# Bulk modulus from a table that stops short of equilibrium

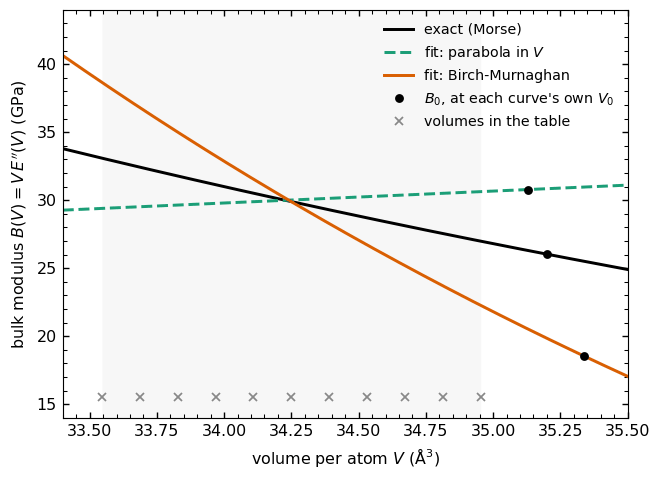

The horizontal axis gives volume per atom $V$, from 33.4 to 35.5 Å³; the vertical axis gives the bulk modulus $B = V\,E''(V)$, where $E$ is the energy per atom. A row of eleven grey crosses near the bottom marks the tabulated volumes. A pale band spans them and ends just before 35 Å³.

Three curves cross almost at one point, near the middle of the band, at about 30 GPa. The solid black curve, exact for a model crystal with Morse binding, falls gently from about 34 to 25 GPa. The solid orange curve, a Birch-Murnaghan fit, falls steeply from about 41 to 17 GPa. The dashed teal line, a parabola fitted to $E(V)$, rises slightly. A black dot on each curve marks $B_0$, the modulus at that curve's own equilibrium volume $V_0$. All three dots lie to the right of the band: the one on the teal line is highest, the one on the black curve is in the middle, and the one on the orange curve is lowest.

The crossing shows what the table determines well: the curvature of the energy near the centre of its range. To reach $B_0$, each fit must carry that value outward, so the slope of $B(V)$ matters. That slope involves the third derivative of $E$.

For the parabola, the third derivative is zero. Its $E''$ is constant, so $B$ grows in proportion to $V$. Birch-Murnaghan can bend, but the energies contain small added noise, and over so short a range this noise can tilt the curve strongly.

The dot on the orange curve is about 7.5 GPa below the dot on the exact curve. A slightly wrong $V_0$ is not the main reason. Go straight down from the exact curve's dot, at 35.2 Å³, and the orange curve is already about 6 GPa lower. The fit finds the equilibrium volume to within 0.4 %, yet misses $B_0$ by 29 %, because it has left the crossing with the wrong slope.

Time and hardware: the calculation behind this took 0.09 s of wall time on one thread of Intel Xeon at 2.3 GHz. The host was shared, so the time is rough.
